# Appendix A. Feynman's two-mass bound on the polaron energy

## Model and conventions

One electron moves in an isotropic parabolic band of mass $m$. It couples linearly to one branch of longitudinal optical phonons, whose frequency $\omega$ is independent of the wave vector. The crystal is treated as a dielectric continuum of volume $\Omega\to\infty$, with static and high-frequency relative permittivities $\varepsilon_s$ and $\varepsilon_\infty$, and sums over wave vectors carry no cutoff. These premises define the Fröhlich model and fix the range of validity of what follows. In SI units its dimensionless coupling constant is

$$\alpha=\frac{e^2}{8\pi\varepsilon_0\hbar\omega}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)\sqrt{\frac{2m\omega}{\hbar}}.\tag{A1}$$

Unless a unit is written, energies are measured in $\hbar\omega$, frequencies in $\omega$, imaginary times in $1/\omega$, masses in $m$ and lengths in $\ell=\sqrt{\hbar/m\omega}$. The Hamiltonian is then

$$H=\frac{\mathbf p^2}{2}+\sum_{\mathbf k}a^\dagger_{\mathbf k}a_{\mathbf k}+\sum_{\mathbf k}V_k\left(a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+a^\dagger_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\right),\qquad V_k^2=\frac{2\sqrt2\,\pi\alpha}{\Omega k^2}.\tag{A2}$$

Let $Z=\mathrm{Tr}\,e^{-\beta H}$ at inverse temperature $\beta$, and let $Z_{\rm f}$ and $Z_{\rm ph}$ be the partition functions of the uncoupled electron and phonons. The polaron ground-state energy $E$, measured from the uncoupled band edge, is the zero-temperature limit of the free-energy shift $F$:

$$e^{-\beta F}=\frac{Z}{Z_{\rm f}Z_{\rm ph}},\qquad E=\lim_{\beta\to\infty}F.\tag{A3}$$

## Problem 1. Eliminating the phonons

*Write $F$ as a path integral over the electron coordinate, with the phonons traced out.*

**Solution.** The trace over the electron is an integral over closed paths, $\mathbf r(\beta)=\mathbf r(0)$, weighted with the free action $S_{\rm f}=\frac12\int_0^\beta\dot{\mathbf r}^2\,d\tau$. For a fixed path, the last term of (A2) is a perturbation $W(\tau)$ acting on the phonons. In the interaction picture it contains $a_{\mathbf k}e^{-\tau}$ and $a^\dagger_{\mathbf k}e^{\tau}$ linearly. The thermal state of the free phonons is Gaussian, so Wick's theorem gives

$$\left\langle T e^{-\int_0^\beta W\,d\tau}\right\rangle_{\rm ph}=\exp\left[\frac12\int_0^\beta\!\!\int_0^\beta\langle T\,W(\tau)W(\sigma)\rangle_{\rm ph}\,d\tau\,d\sigma\right],$$

where $T$ orders imaginary times. Put $\mathbf d=\mathbf r(\tau)-\mathbf r(\sigma)$ and $\bar n=1/(e^\beta-1)$. Since $V_k$ is the same for $\mathbf k$ and $-\mathbf k$, the correlation function equals $G(\tau-\sigma)\sum_{\mathbf k}V_k^2e^{i\mathbf k\cdot\mathbf d}$, with

$$G(t)=(\bar n+1)e^{-|t|}+\bar n\,e^{|t|}=\frac{\cosh(\beta/2-|t|)}{\sinh(\beta/2)}.$$

Replacing the sum by $\Omega\int d^3k/(2\pi)^3$ and integrating over directions,

$$\sum_{\mathbf k}V_k^2e^{i\mathbf k\cdot\mathbf d}=\frac{\sqrt2\,\alpha}{\pi}\int_0^\infty\frac{\sin k|\mathbf d|}{k|\mathbf d|}\,dk=\frac{\alpha}{\sqrt2\,|\mathbf d|}.$$

Therefore

$$e^{-\beta F}=\frac{\oint\mathcal D\mathbf r\,e^{-S}}{\oint\mathcal D\mathbf r\,e^{-S_{\rm f}}},\qquad S=S_{\rm f}-\frac{\alpha}{2\sqrt2}\int_0^\beta\!\!\int_0^\beta\frac{G(\tau-\sigma)}{|\mathbf r(\tau)-\mathbf r(\sigma)|}\,d\tau\,d\sigma.\tag{A4}$$

The action $S$ is real. It describes a Coulomb attraction between positions of the electron at different times, with a memory kernel $G(t)$ that tends to $e^{-|t|}$ as $\beta\to\infty$ at fixed $t$.

## Problem 2. The two-mass trial action

*In place of the phonons, attach to the electron a fictitious particle of mass $M$ and position $\mathbf R$ by a spring of stiffness $\kappa$. Express $M$ and $\kappa$ through the frequency $w$ of the fictitious particle when the electron is held fixed and the frequency $v$ of the relative vibration when both move. Find the mean square length of the spring in the ground state. Then integrate out $\mathbf R$.*

**Solution.** The two frequencies obey $w^2=\kappa/M$ and $v^2=\kappa/\mu$, where $\mu=M/(1+M)$ is the reduced mass. Hence $v^2=\kappa+w^2$, and

$$\kappa=v^2-w^2,\qquad M=\frac{v^2}{w^2}-1.\tag{A5}$$

We take $v\ge w>0$, with $v=w$ standing for the absence of the spring. The relative coordinate is a three-dimensional oscillator of mass $\mu=1-w^2/v^2$ and frequency $v$. For $v>w$ its ground state has

$$\rho^2\equiv\langle|\mathbf r-\mathbf R|^2\rangle=\frac{3}{2\mu v}=\frac{3v}{2(v^2-w^2)}.\tag{A6}$$

Expand both closed paths in the frequencies $\nu_n=2\pi n/\beta$, writing $\mathbf r(\tau)=\sum_n\mathbf r_ne^{i\nu_n\tau}$ with $\mathbf r_{-n}=\mathbf r_n^*$, and likewise for $\mathbf R$. The action of the pair becomes

$$\frac\beta2\sum_n\left[\nu_n^2|\mathbf r_n|^2+M\nu_n^2|\mathbf R_n|^2+\kappa|\mathbf r_n-\mathbf R_n|^2\right].$$

Completing the square turns the last two terms in the bracket into

$$(M\nu_n^2+\kappa)\left|\mathbf R_n-\frac{\kappa\,\mathbf r_n}{M\nu_n^2+\kappa}\right|^2+\frac{\kappa\,\nu_n^2}{\nu_n^2+w^2}\,|\mathbf r_n|^2.$$

The Gaussian integral over the shifted $\mathbf R_n$ is independent of the electron path. We drop this constant factor and define the trial action by what remains:

$$S_0=\frac\beta2\sum_nK(\nu_n)|\mathbf r_n|^2,\qquad K(\nu)=\nu^2\,\frac{\nu^2+v^2}{\nu^2+w^2}.\tag{A7}$$

Because $K(0)=0$, the trial action is unchanged by a translation of the whole path, as is $S$.

## Problem 3. Three Gaussian quantities

*Define $F_0$ by (A4) with $S_0$ in place of $S$, and let $\langle\cdots\rangle_0$ be the normalized average with weight $e^{-S_0}$. For $\beta\to\infty$, find $F_0$, the average $\langle S_0-S_{\rm f}\rangle_0/\beta$, and the mean square displacement $D(t)=\langle[x(t)-x(0)]^2\rangle_0$ of one Cartesian component for $t\ge0$.*

**Solution.** The mode $n=0$ gives the same volume factor in numerator and denominator. Each complex mode with $n\ge1$ contributes a factor $\nu_n^2/K(\nu_n)$ for each of the three directions. As $\beta\to\infty$, the sum $\beta^{-1}\sum_{n\ge1}$ becomes $(2\pi)^{-1}\int_0^\infty d\nu$, so

$$F_0\to\frac3{2\pi}\int_0^\infty\ln\frac{\nu^2+v^2}{\nu^2+w^2}\,d\nu=\frac32(v-w).\tag{A8}$$

The integral equals $\pi(v-w)$ because it vanishes at $v=w$ and its derivative with respect to $v$ is $\pi$.

For $n\ne0$ the Gaussian weight gives $\langle|x_n|^2\rangle_0=1/[\beta K(\nu_n)]$. The modes $n$ and $-n$ contribute equally, and

$$\frac{\langle S_0-S_{\rm f}\rangle_0}{\beta}=\frac3\beta\sum_{n\ge1}\left[1-\frac{\nu_n^2}{K(\nu_n)}\right]\to\frac3{2\pi}\int_0^\infty\frac{v^2-w^2}{\nu^2+v^2}\,d\nu=\frac{3(v^2-w^2)}{4v}.\tag{A9}$$

The same variances give

$$D(t)=\sum_{n\ne0}\frac{2(1-\cos\nu_nt)}{\beta K(\nu_n)}\to\frac2\pi\int_0^\infty\frac{1-\cos\nu t}{K(\nu)}\,d\nu.$$

To evaluate this, use the partial fractions and the contour integral

$$\frac1{K(\nu)}=\frac{w^2}{v^2}\,\frac1{\nu^2}+\frac{v^2-w^2}{v^2}\,\frac1{\nu^2+v^2},\qquad\int_0^\infty\frac{1-\cos\nu t}{\nu^2+v^2}\,d\nu=\frac{\pi}{2v}\left(1-e^{-vt}\right).$$

The limit $v\to0$ of the last formula, $\pi t/2$, supplies the integral of the $1/\nu^2$ term. The result is

$$D(t)=\frac{w^2}{v^2}\,t+\frac{v^2-w^2}{v^3}\left(1-e^{-vt}\right).\tag{A10}$$

The first term is the free diffusion of the total mass $1+M=v^2/w^2$. The second is the bounded contribution of the relative vibration.

## Problem 4. The variational bound

*Derive an upper bound on $E$ for arbitrary $\alpha\ge0$ and $v\ge w>0$.*

**Solution.** By the definitions of $F$ and $F_0$,

$$e^{-\beta F}=e^{-\beta F_0}\left\langle e^{-(S-S_0)}\right\rangle_0.$$

The weight $e^{-S_0}$ is positive and $S-S_0$ is real. Jensen's inequality $\langle e^{-X}\rangle\ge e^{-\langle X\rangle}$ therefore applies, and

$$F\le F_0-\frac{\langle S_0-S_{\rm f}\rangle_0}{\beta}+\frac{\langle S-S_{\rm f}\rangle_0}{\beta}.\tag{A11}$$

By (A8) and (A9), the first two terms tend to

$$\frac32(v-w)-\frac{3(v^2-w^2)}{4v}=\frac{3(v-w)^2}{4v}.$$

The third term needs the average of $1/|\mathbf d|$. Under the trial weight the three components of $\mathbf d$ are independent Gaussian variables with zero mean and variance $D=D(|\tau-\sigma|)$, so

$$\left\langle\frac1{|\mathbf d|}\right\rangle_0=\frac{4\pi}{(2\pi D)^{3/2}}\int_0^\infty r\,e^{-r^2/2D}\,dr=\sqrt{\frac2{\pi D}}.$$

At finite $\beta$ both $G$ and $D$ are symmetric under $t\to\beta-t$. The double time integral in (A4) thus reduces to $2\beta\int_0^{\beta/2}dt$, and

$$\frac{\langle S-S_{\rm f}\rangle_0}{\beta}\to-\frac{\alpha}{\sqrt\pi}\int_0^\infty\frac{e^{-t}}{\sqrt{D(t)}}\,dt.$$

Inserting (A10) gives **Feynman's bound**,

$$\boxed{E\le\bar E(v,w)=\frac{3(v-w)^2}{4v}-\frac{\alpha v}{\sqrt\pi}\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{w^2t+\dfrac{v^2-w^2}{v}\left(1-e^{-vt}\right)}}}\tag{A12}$$

From $0\le1-e^{-vt}\le vt$ it follows that $w^2t/v^2\le D(t)\le t$. Since $\int_0^\infty e^{-t}t^{-1/2}dt=\sqrt\pi$, the attractive term converges and its magnitude lies between $\alpha$ and $\alpha v/w$. The spring thus increases the attraction by reducing $D$, at the cost of the first term of (A12). Without the spring, $v=w$, the bound reads $E\le-\alpha$.

## Problem 5. Weak coupling

*Put $v=w(1+\eta)$ and minimize (A12) through second order in $\alpha$.*

**Solution.** At $\alpha=0$ the minimum lies at $\eta=0$, so we expand in $\eta$ at fixed $w$. Equation (A10) can be written

$$\frac{D(t)}{t}=1-\left(1-\frac{w^2}{v^2}\right)\left[1-\frac{1-e^{-vt}}{vt}\right].$$

The square bracket lies between 0 and 1, and $1-w^2/v^2=2\eta+O(\eta^2)$. The expansion is therefore uniform in $t$:

$$D^{-1/2}=t^{-1/2}\left[1+\eta\left(1-\frac{1-e^{-wt}}{wt}\right)+O(\eta^2)\right].$$

An integration by parts gives

$$\int_0^\infty t^{-3/2}\left(e^{-t}-e^{-(1+w)t}\right)dt=2\sqrt\pi\,(s-1),\qquad s=\sqrt{1+w}.$$

With $w=s^2-1$, the coefficient of $\eta$ in $\pi^{-1/2}\int_0^\infty e^{-t}D^{-1/2}dt$ is

$$q=1-\frac{2(s-1)}{w}=\frac{s-1}{s+1}.$$

The bound becomes

$$\bar E=-\alpha+\frac34w\eta^2-\alpha q\eta+O(\eta^3,\alpha\eta^2).$$

The quadratic is smallest at $\eta=2\alpha q/(3w)$, where

$$\bar E=-\alpha-\frac{\alpha^2q^2}{3w}+O(\alpha^3)=-\alpha-\frac{s-1}{3(s+1)^3}\,\alpha^2+O(\alpha^3).$$

The derivative of $(s-1)/(s+1)^3$ is $(4-2s)/(s+1)^4$, so for $s>1$ the maximum is at $s=2$. This means $w=3$, $q=1/3$ and $\eta=2\alpha/27$. Hence, for $\alpha\to0$,

$$E\le-\alpha-\frac{\alpha^2}{81}+O(\alpha^3),\qquad w=3,\quad v=3+\frac{2\alpha}{9}.\tag{A13}$$

By (A5), the fictitious mass vanishes in this limit as $M=4\alpha/27+O(\alpha^2)$.

## Problem 6. Strong coupling

*Expand (A12) for large $v$ at fixed $w$, and minimize it for $\alpha\to\infty$, including the term independent of $\alpha$.*

**Solution.** Write the bound as

$$\bar E=\frac{3(v-w)^2}{4v}-\alpha\sqrt{\frac v\pi}\,J,\qquad J=\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{vD(t)}},$$

and factorize (A10):

$$vD=\left(1-e^{-vt}\right)(1+y),\qquad y=\frac{w^2}{v^2}\left[\frac{vt}{1-e^{-vt}}-1\right].$$

For $u>0$ the ratio $u/(1-e^{-u})$ exceeds 1 and lies between $u$ and $u+1$. Thus $y$ is positive and differs from $w^2t/v$ by at most $w^2/v^2$, so that

$$(1+y)^{-1/2}=1-\frac{w^2t}{2v}+O\!\left(\frac{1+t^2}{v^2}\right).$$

The contribution of the leading 1 to $J$ becomes a beta integral on substituting $z=e^{-vt}$:

$$\int_0^\infty\frac{e^{-t}\,dt}{\sqrt{1-e^{-vt}}}=\frac{\Gamma(1+1/v)\,\Gamma(1/2)}{\Gamma(1/2+1/v)}=1+\frac{2\ln2}{v}+O(v^{-2}).$$

The last step uses $\psi(1)-\psi(1/2)=2\ln2$ for the digamma function $\psi$. The term in $w^2t$ requires

$$\int_0^\infty\frac{t\,e^{-t}\,dt}{\sqrt{1-e^{-vt}}}=1+O(v^{-2}),$$

which holds because the excess over 1 is positive and less than $v^{-2}\int_0^\infty u\,[(1-e^{-u})^{-1/2}-1]\,du$, a convergent integral. Together these give

$$J=1+\frac{2\ln2-w^2/2}{v}+O(v^{-2}),$$

and therefore

$$\bar E=\frac{3v}{4}-\alpha\sqrt{\frac v\pi}-\frac{3w}{2}+\frac{\alpha}{\sqrt{\pi v}}\left(\frac{w^2}{2}-2\ln2\right)+O(v^{-1},\alpha v^{-3/2}).$$

The sum of the first two terms is smallest at $v_0=4\alpha^2/(9\pi)$, where it equals $-\alpha^2/(3\pi)$. Large $\alpha$ thus implies the large $v$ on which the expansion rests. At this point $\alpha/\sqrt{\pi v_0}=3/2$, and

$$\bar E(v_0,w)=-\frac{\alpha^2}{3\pi}-3\ln2+\frac34w^2-\frac32w+O(\alpha^{-2}).$$

The terms in $w$ have their minimum, $-3/4$, at $w=1$. Hence, for $\alpha\to\infty$,

$$E\le-\frac{\alpha^2}{3\pi}-3\ln2-\frac34+O(\alpha^{-2}),\qquad w=1,\quad v=\frac{4\alpha^2}{9\pi}.\tag{A14}$$

Readjusting $v$ leaves the displayed terms of the energy unchanged. The two leading terms have curvature $3/(8v_0)$ at $v_0$, and the others have a slope of order $1/v_0$. The optimal $v$ therefore shifts by an amount of order 1, and the energy by an amount of order $1/v_0$, that is, $\alpha^{-2}$. By (A5), the fictitious mass grows as $M\simeq16\alpha^4/(81\pi^2)$.

## Problem 7. A Fröhlich model of RbCl

*For RbCl take the compiled values $\varepsilon_\infty$ = 2.2 (Pishtshev 2010) and lattice constant $a$ = 6.59 Å (Wikipedia). Complete the model with the assumed parameters $\varepsilon_s$ = 4.5, $\hbar\omega$ = 20 meV and $m$ = 0.4 $m_e$, where $m_e$ is the free-electron mass. Find $\alpha$, minimize the bound numerically from the starting point $v$ = 3.6, $w$ = 2.4, and compare it with the two limiting forms. Give the mass, stiffness and size of the resulting trial system.*

**Solution.** All results below rest on the assumed parameters and belong to this model. Equation (A1) gives $\alpha$ = 3.83, and the unit of length is $\ell$ = 3.09 nm.

Setting the derivatives of (A12) with respect to $v$ and $w$ to zero gives

$$\frac{3(v^2-w^2)}{4v^2}=-\frac{\alpha}{2\sqrt\pi}\int_0^\infty\frac{e^{-t}}{D^{3/2}}\,\frac{\partial D}{\partial v}\,dt,\qquad\frac{3(v-w)}{2v}=\frac{\alpha}{2\sqrt\pi}\int_0^\infty\frac{e^{-t}}{D^{3/2}}\,\frac{\partial D}{\partial w}\,dt.$$

The substitution $t=u^2$ removes the endpoint singularity of (A12) for numerical quadrature. Newton's method applied to the two conditions gives $v$ = 3.62 and $w$ = 2.40. The matrix of second derivatives of $\bar E$ is positive definite there, so the point is a local minimum.

The table lists the full expression (A12) for four choices of parameters. Each entry is an upper bound on $E$, and the last is the lowest of the four.

| Choice of parameters | $v$ | $w$ | $\bar E$ in units of $\hbar\omega$ | $\bar E$ in meV |
|---|---|---|---|---|
| No spring | equal to $w$ | any | -3.832 | -76.6 |
| Those of (A13) | 3.85 | 3 | -4.040 | -80.8 |
| Those of (A14) | 2.08 | 1 | -4.017 | -80.3 |
| Numerical minimum | 3.62 | 2.40 | -4.065 | -81.3 |

With its remainder dropped, the weak-coupling series (A13) gives -4.014, which lies 1.0 meV above the numerical minimum. The truncated strong-coupling series (A14) gives -4.388, which lies 6.5 meV below it. At this coupling the weak-coupling series is the closer of the two.

The lower value of the strong-coupling series does not improve the bound, because the inequality was proved for the full expression (A12). At the parameters of (A14), the dropped remainder is positive and equals 0.370. Restoring it gives the third row of the table.

The two truncated series are compared below with the full expression (A12) at the corresponding $v$ and $w$, all measured from the no-spring bound $-\alpha$, for couplings above $\alpha$ = 2.66, where the parameters of (A14) satisfy $v\ge w$. The parameters of (A13) give the better bound at the smaller couplings, including that of the RbCl model, and those of (A14) at the larger ones. The truncated strong-coupling series follows its full expression at large $\alpha$ but falls well below it toward small $\alpha$, and at the RbCl coupling it lies below the numerical minimum.

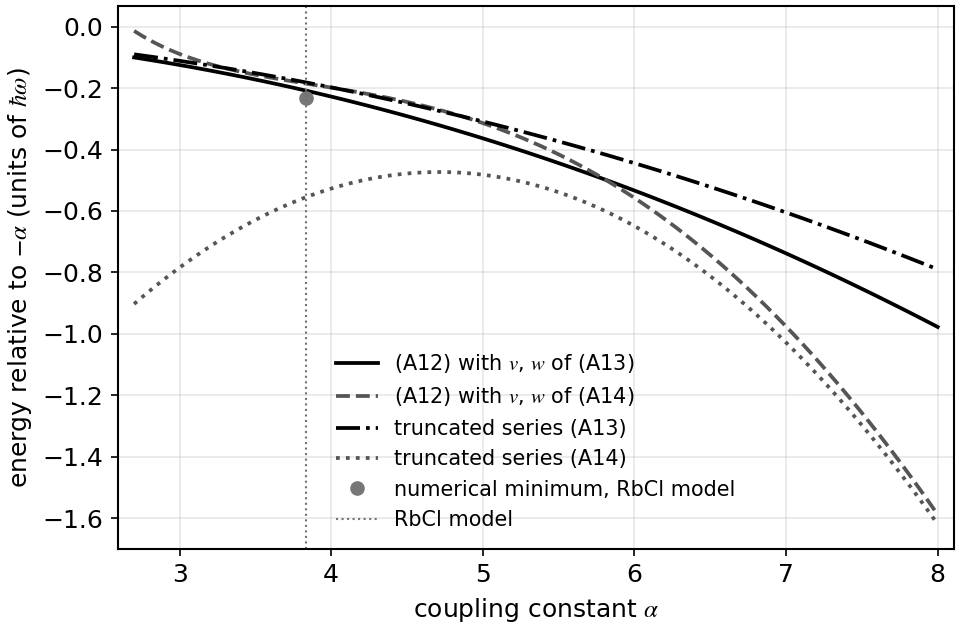

At the numerical minimum, (A5) gives a fictitious mass $M$ = 1.27 in units of $m$, or 0.51 $m_e$, and a stiffness $\kappa$ = 7.31 in units of $m\omega^2$. By (A6) the root-mean-square length of the spring is $\rho$ = 2.66 nm, or 4.0 lattice constants.

The first term of (A12) costs 6.1 meV at this point, and the attractive term gains 87.4 meV. The polaron ground state of the RbCl model therefore lies at least 81.3 meV below the uncoupled band edge, which strengthens the bound obtained without the spring by 4.6 meV.